The τ-dependent operator of meta-GGAs

Problem

A meta-GGA exchange-correlation energy depends on the orbitals through the density n, its gradient and the kinetic-energy density τ.

(a) Find the derivative of the total energy with respect to an orbital.
(b) Show that the τ-dependent term is a Hermitian operator, and obtain the one-electron equations.
(c) Show that this term is equivalent to a local mass.
(d) Give its matrix elements in a general basis and in plane waves.
(e) Find the condition under which the spectrum is bounded below.
(f) Find the gap that a periodic f_τ = ∂f/∂τ opens in one dimension.
(g) Evaluate the result for a model matched to the band gap of Si.

Premises and conventions

P1. Hartree atomic units, ħ = mₑ = e²/(4πε₀) = 1, are used in parts (a) to (f). An asterisk denotes complex conjugation, except in the mass m*, and "c.c." is the complex conjugate of the preceding term.

P2. The system fills a box of volume Ω with periodic boundary conditions. Orbitals, potentials and trial functions are smooth and periodic on the box. Integrals run over the box, and ⟨φ|χ⟩ = ∫ φ*χ d³r. The surface terms of opposite faces cancel, so for a scalar u and a vector field A the divergence theorem gives

∫ u ∇·A d³r = −∫ ∇u·A d³r.   (1)

P3. There are N occupied spin orbitals, each of definite spin and with occupation 1. Their spatial parts ψ_j are orthonormal within each spin. The total density and the total kinetic-energy density are

n = Σ_j |ψ_j|²,   τ = ½ Σ_j |∇ψ_j|².   (2)

P4. The total energy is

E = ∫ τ d³r + ∫ v_ext n d³r + E_H + E_xc,   E_xc = ∫ f(n, ∇n, τ) d³r.   (3)

The external potential v_ext is real. The Hartree energy is E_H = ½ ∫ v_H n d³r, with v_H(r) = ∫ w(r − r′) n(r′) d³r′ and w the real, even, periodic Coulomb kernel. The energy per volume f is real and smooth for the values that its arguments take. Its partial derivatives are written f_n = ∂f/∂n, B = ∂f/∂(∇n) and f_τ = ∂f/∂τ. Here B is a vector, and f_τ is dimensionless because f and τ are both energies per volume.

P5. Once evaluated for a given set of orbitals, f_n, B, f_τ and v_H are fixed real functions of r. Statements about Hermiticity and spectra refer to the linear operator built from these fixed functions.

Solution

(a) The orbital derivative

Replace one orbital ψ_j by ψ_j + sη, where s is real and η is an arbitrary complex function obeying P2. Let δ denote d/ds at s = 0. The functional derivative is defined by

δE = ∫ η* (δE/δψ_j*) d³r + c.c.   (4)

This fixes the derivative uniquely. The choices η and iη give the real and the imaginary part of the integral, and a continuous function whose integral against every η* vanishes is zero.

From (2),

δn = η*ψ_j + c.c.,   δ(∇n) = ∇δn,   δτ = ½ ∇η*·∇ψ_j + c.c.   (5)

The chain rule applied to E_xc gives

δE_xc = ∫ [f_n δn + B·∇δn + f_τ δτ] d³r.   (6)

By (1), the second term equals −∫ (∇·B) δn d³r. The first two terms together are therefore ∫ η* (f_n − ∇·B) ψ_j d³r + c.c., in which a function multiplies the orbital.

The third term contains the gradient of η*. Apply (1) with u = η* and A = f_τ∇ψ_j:

∫ f_τ δτ d³r = ½ ∫ f_τ ∇η*·∇ψ_j d³r + c.c. = ∫ η* [−½ ∇·(f_τ∇ψ_j)] d³r + c.c.   (7)

The kinetic energy ∫ τ d³r is the same calculation with f_τ replaced by 1, and it contributes −½∇²ψ_j. The external term contributes v_ext ψ_j. The Hartree energy is quadratic in n with an even kernel, so its two variations are equal, δE_H = ∫ v_H δn d³r, and it contributes v_H ψ_j. Comparison of the sum with (4) gives

δE/δψ_j* = Hψ_j,   H = −½∇² + v + T_τ,   (8)

with the multiplicative potential

v = v_ext + v_H + f_n − ∇·B   (9)

and the τ-dependent operator

T_τ ψ = −½ ∇·(f_τ∇ψ).   (10)

The same operator H acts on every orbital, since its coefficients do not carry the index j.

(b) Hermiticity and the one-electron equations

Take two functions φ and χ that obey P2. One application of (1) gives

⟨φ|T_τχ⟩ = −½ ∫ φ* ∇·(f_τ∇χ) d³r = ½ ∫ f_τ ∇φ*·∇χ d³r.   (11)

A second application moves the remaining gradient off χ and gives −½ ∫ [∇·(f_τ∇φ*)] χ d³r. Because f_τ is real, this is ⟨T_τφ|χ⟩. Hence T_τ is Hermitian. The operator −½∇² is the case f_τ = 1, and v is real, so H is Hermitian too.

The product rule splits (10) into two terms:

T_τ ψ = −½ f_τ∇²ψ − ½ ∇f_τ·∇ψ.

The adjoint of the first term acts as −½∇²(f_τψ) = −½ f_τ∇²ψ − ∇f_τ·∇ψ − ½ (∇²f_τ)ψ. The first term is thus Hermitian by itself if and only if ∇f_τ = 0 everywhere. For a varying f_τ the gradient term is required for Hermiticity.

Now make E stationary under the orthonormality constraints of P3. Vary E − Σ_jl λ_jl (⟨ψ_j|ψ_l⟩ − δ_jl), where δ_jl is the Kronecker symbol and the multipliers λ_jl connect orbitals of equal spin. With (8) this gives

Hψ_j = Σ_l λ_jl ψ_l,   λ_jl = ⟨ψ_l|Hψ_j⟩.

The matrix λ is Hermitian because H is. Mix the orbitals of one spin with a constant unitary matrix U, so that ψ′_j = Σ_l U_jl ψ_l. Since Σ_j U_jl* U_jl′ = δ_ll′, both sums in (2) are unchanged, and so is H. The matrix λ becomes UλU†, and U can be chosen to make it diagonal. Dropping the primes, we obtain

−½ ∇·[(1 + f_τ)∇ψ_j] + vψ_j = ε_j ψ_j,   (12)

with real eigenvalues ε_j.

(c) The local mass

Write a(r) = 1 + f_τ(r) and p = −i∇. The operator in (12) is then

H = ½ p·[1/m*(r)] p + v,   1/m*(r) = a(r) = 1 + f_τ(r).   (13)

This is the Hamiltonian of a particle with a position-dependent mass m*, measured in units of mₑ, with the inverse mass standing between the two momenta. Where f_τ > 0 the particle is lighter than a free electron, and where −1 < f_τ < 0 it is heavier.

The order of the factors is part of the result. The expansions in (b) give

½ p·a p = ¼ (a p² + p² a) + ¼ (∇²a),

so the symmetrised ordering differs from (13) by a multiplicative term.

A double commutator identifies the mass independently of such terms. For the Cartesian coordinate x, the potential v commutes with x, and the product rule gives

[H, x]ψ = H(xψ) − xHψ = −a ∂ψ/∂x − ½ (∂a/∂x)ψ.

The last term is multiplicative and commutes with x. The first gives −ax ∂ψ/∂x + a ∂(xψ)/∂x = aψ in the second commutator. Therefore

[x, [H, x]] = 1 + f_τ(r).   (14)

For a particle of constant mass in any multiplicative potential, the same calculation gives the inverse of that mass. In particular it gives 1 for −½∇² plus any such potential. Hence T_τ cannot equal a multiplicative potential unless f_τ vanishes everywhere.

(d) Matrix elements

Expand an orbital in fixed basis functions that obey P2, ψ = Σ_ν c_ν φ_ν, and project (12) on φ_μ. The result is Σ_ν H_μν c_ν = ε Σ_ν S_μν c_ν, with H_μν = ⟨φ_μ|Hφ_ν⟩ and S_μν = ⟨φ_μ|φ_ν⟩. By (11), the τ-dependent part of H_μν is

(T_τ)_μν = ½ ∫ f_τ ∇φ_μ*·∇φ_ν d³r.   (15)

For real basis functions the asterisk can be dropped. The integrand contains first derivatives of the basis functions and no derivative of f_τ.

For a crystal, let the box hold a whole number of unit cells, and let f_τ and v have the period of the lattice. With G a reciprocal-lattice vector, the Fourier convention is

f_τ(r) = Σ_G f_τ(G) exp(iG·r),   f_τ(G) = (1/Ω) ∫ f_τ(r) exp(−iG·r) d³r,   (16)

and likewise for v. Take the plane waves φ_G = Ω^(−1/2) exp[i(k + G)·r], where k is a wave vector of the box in the first Brillouin zone. Their gradients are

∇φ_G′ = i(k + G′) φ_G′,   ∇φ_G* = −i(k + G) φ_G*.

In (15) the factors −i and i multiply to 1. The remaining integral is (1/Ω) ∫ f_τ exp[−i(G − G′)·r] d³r, which is f_τ(G − G′) by (16). Thus

(T_τ)_GG′ = ½ (k + G)·(k + G′) f_τ(G − G′).   (17)

Between two different k of the first zone, every Fourier term of the integrand has a nonzero wave vector of the box and integrates to zero. The matrix is therefore block diagonal in k, with blocks

H_GG′ = ½ |k + G|² δ_GG′ + v(G − G′) + ½ (k + G)·(k + G′) f_τ(G − G′).   (18)

Each block is Hermitian, because real functions satisfy f_τ(−G) = f_τ(G)* and v(−G) = v(G)*. The element of v depends on the difference G − G′. The element of T_τ depends in addition on the scalar product of the two wave vectors, which is negative for waves running in opposite directions.

(e) The lower bound of the spectrum

For a normalised ψ, equation (11) gives the expectation value

Q[ψ] = ⟨ψ|Hψ⟩ = ½ ∫ a |∇ψ|² d³r + ∫ v |ψ|² d³r.   (19)

The functions a and v are continuous on the closed box, so they have finite extremes a_min, a_max, v_min and v_max. There are two cases.

Case 1: a ≥ 0 everywhere. The first integral in (19) is not negative, and the second is at least v_min. Hence Q[ψ] ≥ v_min. Take H to be the self-adjoint operator defined by the form Q, its Friedrichs extension. By the Rayleigh–Ritz principle the bottom of its spectrum is the infimum of Q, so the spectrum is bounded below by v_min.

Case 2: a < 0 at some point. By continuity there are a small ball D around that point and a number κ > 0 such that a ≤ −κ in D. Choose a real, smooth, normalised function χ that vanishes outside D, and form

ψ_q = χ exp(iq·r).

This function is normalised. It vanishes outside D, so it can be continued periodically for every q. Its gradient is (∇χ + iqχ) exp(iq·r), and since χ is real,

|∇ψ_q|² = |∇χ|² + q²χ².

Substitution in (19) gives

Q[ψ_q] = Q[χ] + ½ q² ∫ a χ² d³r ≤ Q[χ] − ½ κq².   (20)

The right side tends to −∞ as q grows. A lower bound of the spectrum would also be a lower bound of Q, so the spectrum has none, whatever the bounded potential v may be.

In a crystal the same holds at each k. Choose D so small that its lattice translates do not overlap, and add the translates of ψ_q with Bloch phases. After normalisation the sum has the same value of Q. The Fourier series of a smooth function converges together with its derivatives, so the lowest eigenvalue of the truncated matrix (18) tends to −∞ as the plane-wave cutoff grows.

The two cases together prove the criterion: the spectrum is bounded below if and only if 1 + f_τ(r) ≥ 0 everywhere.

The strict inequality 1 + f_τ > 0 makes the mass finite and positive and gives a stronger result. Let e_β(k) be the free-electron energies ½|k + G|² in ascending order, and let ε_β(k) be the eigenvalues of H in the same order. The form (19) lies between the forms with the constant coefficients (a_min, v_min) and (a_max, v_max). For a_min > 0 the min–max theorem then gives

a_min e_β(k) + v_min ≤ ε_β(k) ≤ a_max e_β(k) + v_max.   (21)

The bands therefore rise without limit with the band index β. Semiboundedness alone does not ensure this: if a = 0 everywhere and v is constant, every state has the energy v.

(f) The gap opened by a periodic f_τ

Take a one-dimensional model of period d, in a box whose length L is an even multiple of d. With g = 2π/d, prescribe the fixed coefficients

v(x) = 2V₁ cos gx,   f_τ(x) = 2f₁ cos gx.   (22)

Their Fourier coefficients at ±g are V₁ and f₁, and all others vanish. Here a_min = 1 − 2|f₁|, so by (e) the spectrum is bounded below if and only if |f₁| ≤ ½.

Let |f₁| < ½. By Floquet theory for a periodic Sturm–Liouville operator with a > 0, the first gap lies between the two lowest eigenvalues at the zone boundary k = g/2. The plane waves there have wave numbers Jg/2 with J = ±1, ±3, and so on. Define E₀ = ½(g/2)². The nonzero elements of (18) are

H_J,J = J²E₀,   H_J,J+2 = H_J+2,J = V₁ + J(J + 2) f₁E₀.   (23)

Denote the coupling of J = −1 to J = 1 by W, and the coupling of J = 1 to J = 3 by b:

W = V₁ − f₁E₀,   b = V₁ + 3f₁E₀.   (24)

The matrix (23) is unchanged when both indices change sign. It therefore separates into a cosine family √(2/L) cos(Jgx/2) and a sine family √(2/L) sin(Jgx/2), with J = 1, 3, 5, and so on. Each family keeps the elements (23) for positive J, except that the first diagonal element becomes E₀ + W for the cosines and E₀ − W for the sines.

Within a family the unperturbed level E₀ is nondegenerate, so Rayleigh–Schrödinger perturbation theory in V₁ and f₁ applies. Let the upper sign refer to the cosine family.

First order: the shift is the diagonal element ±W.

Second order: the level couples through b to J = 3, which lies 8E₀ higher. The shift is −b²/(8E₀).

Third order: the shift is b²/(8E₀)² times the difference between the diagonal perturbations at J = 3 and at J = 1. These are 0 and ±W, so the shift is ∓W b²/(8E₀)².

Through third order the two band edges are

ε_± = E₀ ± W − b²/(8E₀) ∓ W b²/(8E₀)².   (25)

The second-order shift is common to both edges and cancels in their difference. Through third order the gap is

Δ = 2|V₁ − f₁E₀| [1 − b²/(8E₀)²].   (26)

The sign with which f₁ enters can be checked from (11). The kinetic-energy density of the lowest cosine state is (E₀/L)(1 − cos gx), and that of the lowest sine state is (E₀/L)(1 + cos gx). Multiplying by f_τ and integrating gives the shifts −f₁E₀ and +f₁E₀, in agreement with (24) and (25).

To first order in V₁ and f₁ the edges are E₀ ± W. At this order, for V₁ < 0 and f₁ = 0 the cosine state is the lower edge, and a positive f₁ lowers this state and raises the sine state, each by f₁E₀. The first-order gap then widens by 2f₁E₀.

(g) Numerical illustration: a model matched to the gap of Si

Assume a period d = 0.3 nm and a potential amplitude V₁ = −0.3 eV. Both are parameters of the model, and the results below belong to the model. The target for its gap is the compiled fundamental gap of Si at 300 K, E_g = 1.12 eV (listed by Wing, 2021).

With units restored, the energy scale is

E₀ = ħ²π²/(2mₑd²) = 4.178 eV.

Without the τ-dependent term the first-order gap is 2|V₁| = 0.600 eV. To reach the target, set the first-order gap 2(|V₁| + f₁E₀) equal to E_g. This gives

f₁ = (E_g/2 − |V₁|)/E₀ = 0.0622.

The operator T_τ then supplies 2f₁E₀ = 0.520 eV of the gap. The coefficient 1 + f_τ ranges from 0.876 to 1.12. It is positive everywhere, so the spectrum is bounded below. By (13) the local mass ranges from 0.889 mₑ at the minima of v to 1.14 mₑ at its maxima.

The couplings (24) are W = −0.560 eV and b = 0.480 eV. The common second-order shift of the edges is −0.00689 eV, and (26) gives Δ = 1.119769 eV.

For comparison, diagonalise (23) in the M plane waves with |J| ≤ M − 1. The last column repeats the calculation with an assumed amplitude f₁ = 0.7, for which the minimum of 1 + f_τ is −0.40. All energies are in eV.

M     lower edge     upper edge     gap     lowest eigenvalue for f₁ = 0.7
2     3.6181     4.7381     1.120000     0.953
4     3.6113     4.7311     1.119769     −0.911
8     3.6113     4.7311     1.119767     −5.34
16     3.6113     4.7311     1.119767     −107
32     3.6113     4.7311     1.119767     −792

With f₁ = 0.7 the lowest eigenvalue falls at every enlargement of the basis. At M = 32 it lies below v_min = −0.600 eV, the bound that would hold for 1 + f_τ ≥ 0, and by (20) it has no finite limit.

The lowest eigenvalue of (23) is plotted against f₁ for four basis sizes M, with d = 0.3 nm and V₁ = −0.3 eV held fixed. For f₁ ≤ ½ every curve stays above v_min, and at the value matched to Si, f₁ = 0.0622, the curves nearly coincide. Beyond f₁ = ½, where 1 + f_τ becomes negative in part of the cell, they fan out, and the eigenvalue in the largest basis drops steeply through v_min.

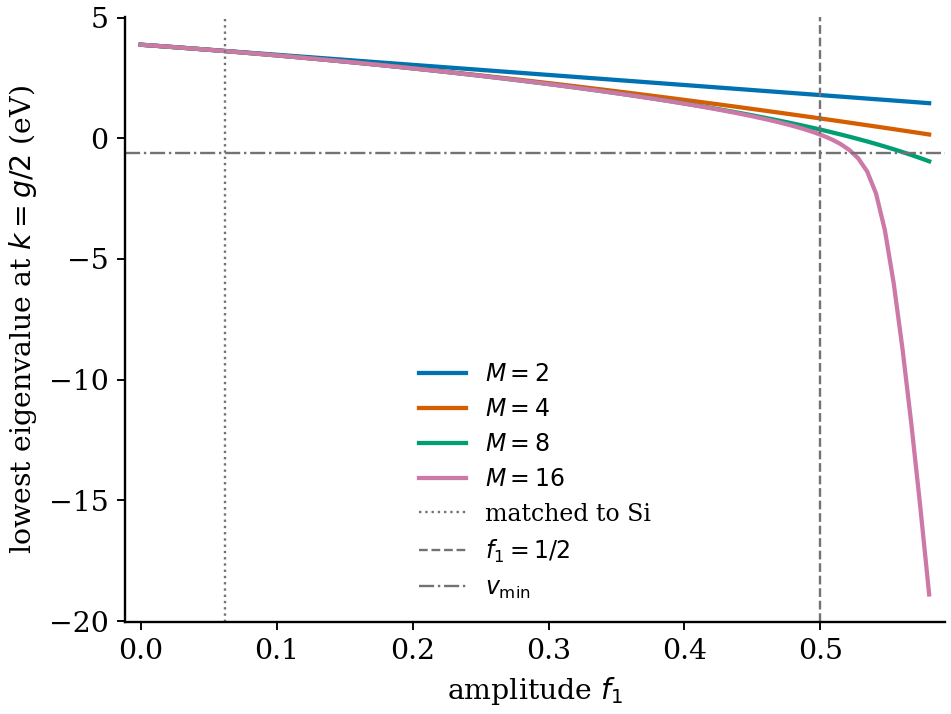

With f₁ = 0.0622 both edges lie between the bounds 3.06 eV and 5.30 eV that (21) gives for e₁ = e₂ = E₀, and the gaps for M = 16 and M = 32 agree to the figures shown. A periodic f_τ of amplitude 2f₁ = 0.124 thus widens the gap of the model from 0.600 eV to 1.12 eV.